# The two-level d-band formula for CO on Ni(111)

The d contribution $E_d$ to the chemisorption energy of CO is defined here as the change in the sum of occupied one-electron energies when the molecule is coupled to the d states of the metal. Negative $E_d$ means binding. A model of six orbitals gives $E_d$ in closed form, and its expansion in coupling and overlap is the two-level formula. The same formula then follows from a d band in the limit of small width.

## The six-orbital model

The model places CO upright on top of one atom of Ni(111), with $z$ along the bond, and takes the Hamiltonian to be axially symmetric about $z$. It gives the molecule a filled $5\sigma$ orbital of energy $\varepsilon_{5\sigma}$ and two empty orbitals $2\pi_x$ and $2\pi_y$ of energy $\varepsilon_{2\pi}$. Any shift of these levels by the s and p electrons of the metal is included in the two energies, and the bonding to those electrons is not part of $E_d$. The five d orbitals of the metal atom share one energy $\varepsilon_d$, which lies between the molecular levels:

$$
\Delta_\pi=\varepsilon_{2\pi}-\varepsilon_d>0,\qquad \Delta_\sigma=\varepsilon_d-\varepsilon_{5\sigma}>0 .
$$

Axial symmetry pairs $d_{z^2}$ with $5\sigma$, $d_{xz}$ with $2\pi_x$, and $d_{yz}$ with $2\pi_y$. The orbitals $d_{xy}$ and $d_{x^2-y^2}$ have no partner, do not shift and drop out of $E_d$. Six orbitals remain, in one $\sigma$ block and two identical $\pi$ blocks.

The occupations are fixed by a premise: each level keeps the occupation of the orbital from which it evolves as the coupling is switched on. Per spin this is 1 for $5\sigma$, 0 for $2\pi$ and $f$ for each d orbital, where $0\le f\le1$ is the filling of the d band that the level represents. The level energies are taken to be independent of spin and of occupation.

Each block contains two real normalised orbitals with energies $\varepsilon_1<\varepsilon_2$. Its Hamiltonian and overlap matrices are

$$
\mathbf H=\begin{pmatrix}\varepsilon_1&h\\ h&\varepsilon_2\end{pmatrix},\qquad
\mathbf S=\begin{pmatrix}1&S\\ S&1\end{pmatrix},\qquad |S|<1 .
$$

Write $\Delta=\varepsilon_2-\varepsilon_1$ and $\bar\varepsilon=(\varepsilon_1+\varepsilon_2)/2$. Adding a constant $C$ to all energies adds $C\,\mathbf S$ to $\mathbf H$, so that $h$ changes by $CS$. The combination

$$
V=h-S\bar\varepsilon \tag{1}
$$

does not change, and it is this quantity that we call the coupling. It equals the off-diagonal element when energies are measured from the midpoint of the two levels. The overlap is assumed proportional to it,

$$
S=-aV, \tag{2}
$$

with one constant $a\ge0$, an inverse energy, for all blocks. Reversing the sign of an orbital reverses $V$ and $S$ together and leaves (2) intact.

## Solution in closed form

The levels $E$ of a block solve $\det(\mathbf H-E\,\mathbf S)=0$. With $x=E-\bar\varepsilon$, the off-diagonal element of $\mathbf H-E\,\mathbf S$ is $V-xS$, and the determinant is $x^2-\Delta^2/4-(V-xS)^2$. The secular equation is therefore

$$
(1-S^2)\,x^2+2SVx-V^2-\frac{\Delta^2}{4}=0, \tag{3}
$$

with the roots

$$
x_\pm=\frac{-SV\pm\sqrt{V^2+(1-S^2)\Delta^2/4}}{1-S^2}.
$$

The uncoupled levels lie at $x=\mp\Delta/2$. Subtracting these values and inserting (2), we find that the lower level shifts by $P-Q$ and the upper level by $P+Q$, where

$$
P=\frac{aV^2}{1-a^2V^2},\qquad
Q=\frac{\sqrt{V^2+(1-a^2V^2)\Delta^2/4}}{1-a^2V^2}-\frac{\Delta}{2}. \tag{4}
$$

The term $P$ raises both levels and vanishes with the overlap; it is the orthogonalisation energy per electron. The term $Q$ moves the levels apart without changing their sum; it is the hybridisation energy per electron.

At $x=-\Delta/2$ the left side of (3) equals $-(V+S\Delta/2)^2\le0$. Since the parabola opens upward, $-\Delta/2$ lies between the roots or on one of them. The lower level thus cannot rise, and

$$
Q\ge P\ge0. \tag{5}
$$

In a $\pi$ block the lower level is the d level and the upper level is empty. Two blocks and two spins put $4f$ electrons into the lower levels. In the $\sigma$ block the lower level is $5\sigma$, with two electrons, and the upper level is the d level, with $2f$ electrons. The two channels contribute

$$
\begin{aligned}
E_\pi&=4f\,(P_\pi-Q_\pi),\\
E_\sigma&=2(P_\sigma-Q_\sigma)+2f\,(P_\sigma+Q_\sigma),
\end{aligned}
$$

where the subscripts mean that (4) is evaluated with $V_\pi,\Delta_\pi$ or with $V_\sigma,\Delta_\sigma$. Their sum is the solution of the model:

$$
E_d=-4fQ_\pi-2(1-f)\,Q_\sigma+4fP_\pi+2(1+f)\,P_\sigma . \tag{6}
$$

By (5), $E_\pi\le0$ for every filling. For a full d shell, $f=1$, the hybridisation cancels from the $\sigma$ channel and leaves $E_\sigma=4P_\sigma\ge0$.

## Expansion to the two-level formula

The square root in (4) can be written as $(\Delta/2)\sqrt{1+(4/\Delta^2-a^2)V^2}$. Expanding it and the denominators in powers of $V^2$ gives

$$
\begin{aligned}
P&=aV^2+O(a^3V^4),\\
Q&=\frac{V^2}{\Delta}+\frac{a^2\Delta V^2}{4}-\frac{V^4}{\Delta^3}+O(a^2V^4,\,V^6).
\end{aligned} \tag{7}
$$

Second order in the coupling and first order in the overlap means keeping the terms in $V^2$ that are at most linear in $a$. Then $P=aV^2=-SV$ and $Q=V^2/\Delta$, and (6) becomes the two-level formula

$$
\boxed{\,E_d^{(2)}=-\frac{4fV_\pi^2}{\varepsilon_{2\pi}-\varepsilon_d}-\frac{2(1-f)V_\sigma^2}{\varepsilon_d-\varepsilon_{5\sigma}}+4faV_\pi^2+2(1+f)\,aV_\sigma^2\,} \tag{8}
$$

The first term is back-donation, the mixing of occupied d states with the empty $2\pi$ orbitals. The second is donation, the mixing of $5\sigma$ with the empty fraction $1-f$ of the d states. The last two are orthogonalisation energies, weighted by the total numbers of electrons in the $\pi$ and $\sigma$ blocks, $4f$ and $2(1+f)$. All four weights are already present in (6); the expansion changes the functions $P$ and $Q$ that they multiply.

The second and third terms of $Q$ in (7) give two corrections to (8):

$$
\begin{aligned}
C_a&=-a^2\left[f\Delta_\pi V_\pi^2+\tfrac12(1-f)\,\Delta_\sigma V_\sigma^2\right],\\
C_V&=\frac{4fV_\pi^4}{\Delta_\pi^3}+\frac{2(1-f)V_\sigma^4}{\Delta_\sigma^3}.
\end{aligned} \tag{9}
$$

Within each channel their magnitudes, relative to the hybridisation term that was kept, are $(a\Delta/2)^2$ and $(V/\Delta)^2$. The expansion therefore rests on two conditions in each block, $|V|\ll\Delta$ and $a\Delta\ll1$. Together they imply $|S|\ll1$.

Weak coupling does not replace the second condition, because $C_a$ is itself of order $V^2$. With all powers of $a$ retained, the $\pi$ energy at order $V^2$ is

$$
E_\pi=-\frac{4fV_\pi^2}{\Delta_\pi}\left(1-\frac{a\Delta_\pi}{2}\right)^2+O(V_\pi^4),
$$

which obeys (5). Formula (8) replaces the square by $1-a\Delta_\pi$. Its $\pi$ part would turn positive for $a\Delta_\pi>1$, in contradiction to (5).

## Numbers

To fix the filling we use the compiled spin moment of Ni, $m=$ 0.57 $\mu_B$ per atom (Ekholm 2018). We assume that the majority-spin d states are full and that the whole moment comes from minority-spin d holes, each carrying one Bohr magneton. We also assume that the holes are shared equally among the five orbitals and that the surface atom has the bulk filling. Since $E_d$ is linear in the occupations and the levels do not depend on spin, the spin-averaged filling enters:

$$
f=1-\frac{m}{10\,\mu_B}.
$$

This gives $f=$ 0.943.

The other quantities are assumed parameters of the model: the gaps $\Delta_\pi=$ 4 eV and $\Delta_\sigma=$ 5.5 eV, the couplings $|V_\pi|=$ 1.0 eV and $|V_\sigma|=$ 1.5 eV, and $a=$ 0.06 eV$^{-1}$. The energies below are accordingly those of the model. Equations (2) and (4) give the following values.

| Quantity | $\pi$ block | $\sigma$ block |
|---|---|---|
| Magnitude of $S$ | 0.060 | 0.090 |
| $(V/\Delta)^2$ | 0.0625 | 0.0744 |
| $(a\Delta/2)^2$ | 0.0144 | 0.0272 |
| $P$ (eV) | 0.060 | 0.136 |
| $Q$ (eV) | 0.241 | 0.398 |
| Shift of lower level (eV) | -0.181 | -0.262 |
| Shift of upper level (eV) | 0.301 | 0.534 |

The four terms of the closed form can now be set beside those of the two-level formula.

| Term | Closed form (6), eV | Formula (8), eV |
|---|---|---|
| Back-donation | -0.909 | -0.943 |
| Donation | -0.045 | -0.047 |
| $\pi$ orthogonalisation | 0.227 | 0.226 |
| $\sigma$ orthogonalisation | 0.529 | 0.525 |
| Sum | -0.198 | -0.239 |

Back-donation is the largest term in magnitude. Donation carries the weight $1-f$ and is outweighed by the $\sigma$ orthogonalisation. In closed form the $\pi$ channel binds, with $E_\pi=$ -0.682 eV, and the $\sigma$ channel repels, with $E_\sigma=$ 0.483 eV.

Formula (8) lies below the closed form in both channels, by 5.1 % of $|E_\pi|$ and by 1.1 % of $E_\sigma$. These deviations add while the channel energies partly cancel, so the relative deviation of the sum is larger, 21 %. The corrections (9) are $C_a=$ -0.015 eV and $C_V=$ 0.062 eV. Including them reduces the distance from the closed form from 0.041 eV to 0.0069 eV.

The two corrections can be separated by multiplying both couplings by a factor $\lambda$ at fixed $a$. Then $E_d^{(2)}$ and $C_a$ scale as $\lambda^2$, and $C_V$ scales as $\lambda^4$. In the last column below, $E_d^{(2)}$, $C_a$ and $C_V$ denote the values at $\lambda=1$.

| $\lambda$ | $E_d(\lambda)/\lambda^2$ from (6), eV | $E_d^{(2)}+C_a+\lambda^2C_V$, eV |
|---|---|---|
| 1 | -0.1981 | -0.1911 |
| 1/2 | -0.2386 | -0.2380 |
| 1/4 | -0.2497 | -0.2497 |
| $\to0$ | -0.2536 | -0.2536 |

The weak-coupling limit is $E_d^{(2)}+C_a$. It differs from (8) by the term of second order in the overlap.

## Dependence on the position of the d level

At fixed $f$, $a$, couplings and molecular levels, the orthogonalisation terms of (8) do not depend on $\varepsilon_d$, and

$$
\frac{\partial E_d^{(2)}}{\partial\varepsilon_d}=-\frac{4fV_\pi^2}{\Delta_\pi^2}+\frac{2(1-f)V_\sigma^2}{\Delta_\sigma^2}.
$$

Raising the d level strengthens back-donation and weakens donation. The net effect is stronger binding when the filling exceeds

$$
f^*=\frac{V_\sigma^2\Delta_\pi^2}{V_\sigma^2\Delta_\pi^2+2V_\pi^2\Delta_\sigma^2}.
$$

The model has $f^*=$ 0.373, which is below its filling, and the slope is −0.227 eV per eV of upward shift.

## Comparison with a d band

Now let each of the three d orbitals be spread over its own set of orthonormal, non-degenerate metal states $k$. The three sets have the same energies $\varepsilon_k=\varepsilon_d+u_k$ and the same weights $c_k^2$, with $\sum_kc_k^2=1$ and $\sum_kc_k^2u_k=0$, so that $\varepsilon_d$ is the band centre. All $\varepsilon_k$ lie between $\varepsilon_{5\sigma}$ and $\varepsilon_{2\pi}$. Both spins are given the same Fermi level. States below it are full, those above it are empty, and the filling is the occupied weight, $f=\sum_{\rm occ}c_k^2$.

State $k$ has the matrix element $c_kh$ and the overlap $c_kS$ with its molecular partner, whose energy we call $\varepsilon_m$. Eliminating the metal amplitudes from the eigenvalue problem gives

$$
E-\varepsilon_m=\sum_k\frac{c_k^2\,(h-ES)^2}{E-\varepsilon_k}.
$$

For couplings weak enough that the shifts are small compared with the level spacings, the same states stay occupied. The roots near $\varepsilon_k$ and near $\varepsilon_m$ are displaced, to second order, by

$$
\delta_k=\frac{c_k^2\,(h-\varepsilon_kS)^2}{\varepsilon_k-\varepsilon_m},\qquad
\delta_m=\sum_k\frac{c_k^2\,(h-\varepsilon_mS)^2}{\varepsilon_m-\varepsilon_k}.
$$

By (1) and (2), $h-\varepsilon S=V[1-a(\bar\varepsilon-\varepsilon)]$ for any energy $\varepsilon$, with $\bar\varepsilon=(\varepsilon_d+\varepsilon_m)/2$. To first order in $a$ the shifts become

$$
\begin{aligned}
\delta_k^{\pi}&=-c_k^2V_\pi^2\left[\frac{1+a\Delta_\pi}{\Delta_\pi-u_k}-2a\right],\\
\delta_k^{\sigma}&=c_k^2V_\sigma^2\left[\frac{1-a\Delta_\sigma}{\Delta_\sigma+u_k}+2a\right],\\
\delta_{5\sigma}&=-V_\sigma^2\sum_k\frac{c_k^2\,(1-a\Delta_\sigma)}{\Delta_\sigma+u_k}.
\end{aligned}
$$

The energy change is $4\sum_{\rm occ}\delta_k^\pi+2\sum_{\rm occ}\delta_k^\sigma+2\delta_{5\sigma}$. For each occupied $k$, the fraction in $\delta_k^\sigma$ cancels the corresponding term of $\delta_{5\sigma}$, which leaves a sum over empty states:

$$
\begin{aligned}
E_{\rm band}={}&-4V_\pi^2(1+a\Delta_\pi)\sum_{\rm occ}\frac{c_k^2}{\Delta_\pi-u_k}+8faV_\pi^2\\
&-2V_\sigma^2(1-a\Delta_\sigma)\sum_{\rm empty}\frac{c_k^2}{\Delta_\sigma+u_k}+4faV_\sigma^2 .
\end{aligned} \tag{10}
$$

When all $|u_k|$ are small compared with both gaps, the two sums tend to $f/\Delta_\pi$ and $(1-f)/\Delta_\sigma$. The terms in $a$ then combine to $(8f-4f)\,aV_\pi^2=4faV_\pi^2$ and $[4f+2(1-f)]\,aV_\sigma^2=2(1+f)\,aV_\sigma^2$, and (10) reduces to (8) for any shape of the band. The fixed fractional occupation of the six-orbital model thus reproduces a band for which the expansion in the coupling is made first and the width is sent to zero afterwards.

For equal weights on a dense, evenly spaced set of levels of total width $W$, the sums in (10) become integrals over $u$, with the Fermi level at $u=(f-\tfrac12)W$:

$$
\begin{aligned}
\sum_{\rm occ}\frac{c_k^2}{\Delta_\pi-u_k}&\to\frac1W\ln\frac{\Delta_\pi+W/2}{\Delta_\pi+W/2-fW},\\
\sum_{\rm empty}\frac{c_k^2}{\Delta_\sigma+u_k}&\to\frac1W\ln\frac{\Delta_\sigma+W/2}{\Delta_\sigma+W/2-(1-f)W}.
\end{aligned}
$$

With an assumed width $W=$ 3 eV and the other parameters unchanged, (10) gives $E_{\rm band}=$ -0.257 eV, against -0.239 eV from (8). Both values are of second order in the coupling and first order in the overlap, so their difference, -0.018 eV, is the effect of the band width at that order.

Binding strengthens as the d level rises, in the closed form (6), the two-level formula (8) and the band result (10) alike. The figure shows the three against the shift of $\varepsilon_d$ from the position where $\Delta_\pi=$ 4 eV and $\Delta_\sigma=$ 5.5 eV, with $f=$ 0.943, $W=$ 3 eV, the couplings, $a$ and the molecular levels held fixed. The curves nearly coincide for a low d level and separate as it approaches $2\pi$, where $|V_\pi|$ and $W$ become larger fractions of the gap: the closed form then binds less strongly than (8), and the band more strongly.

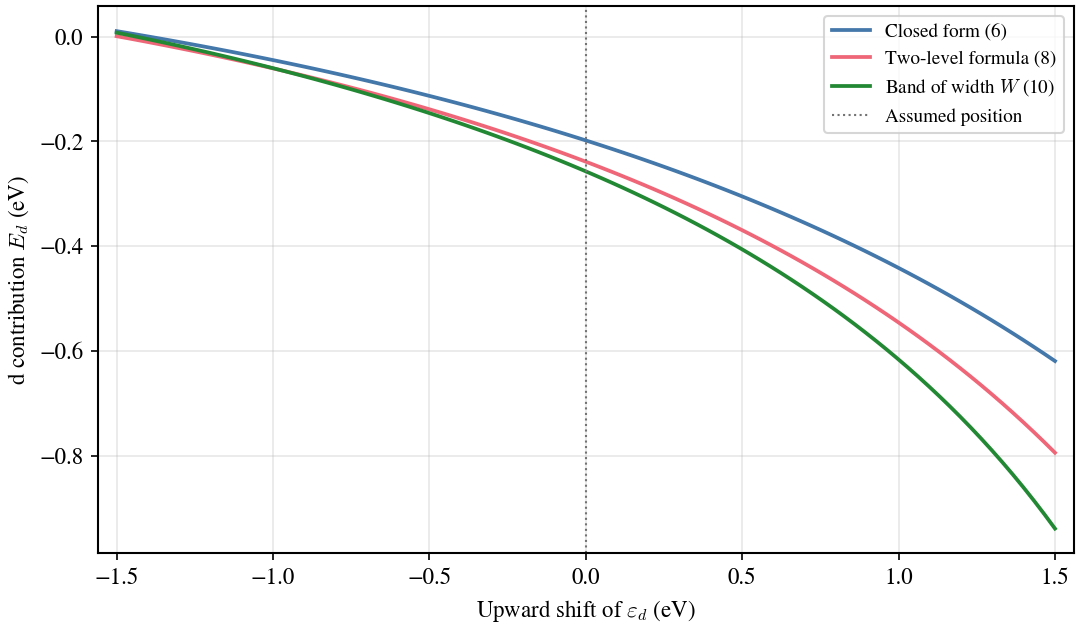

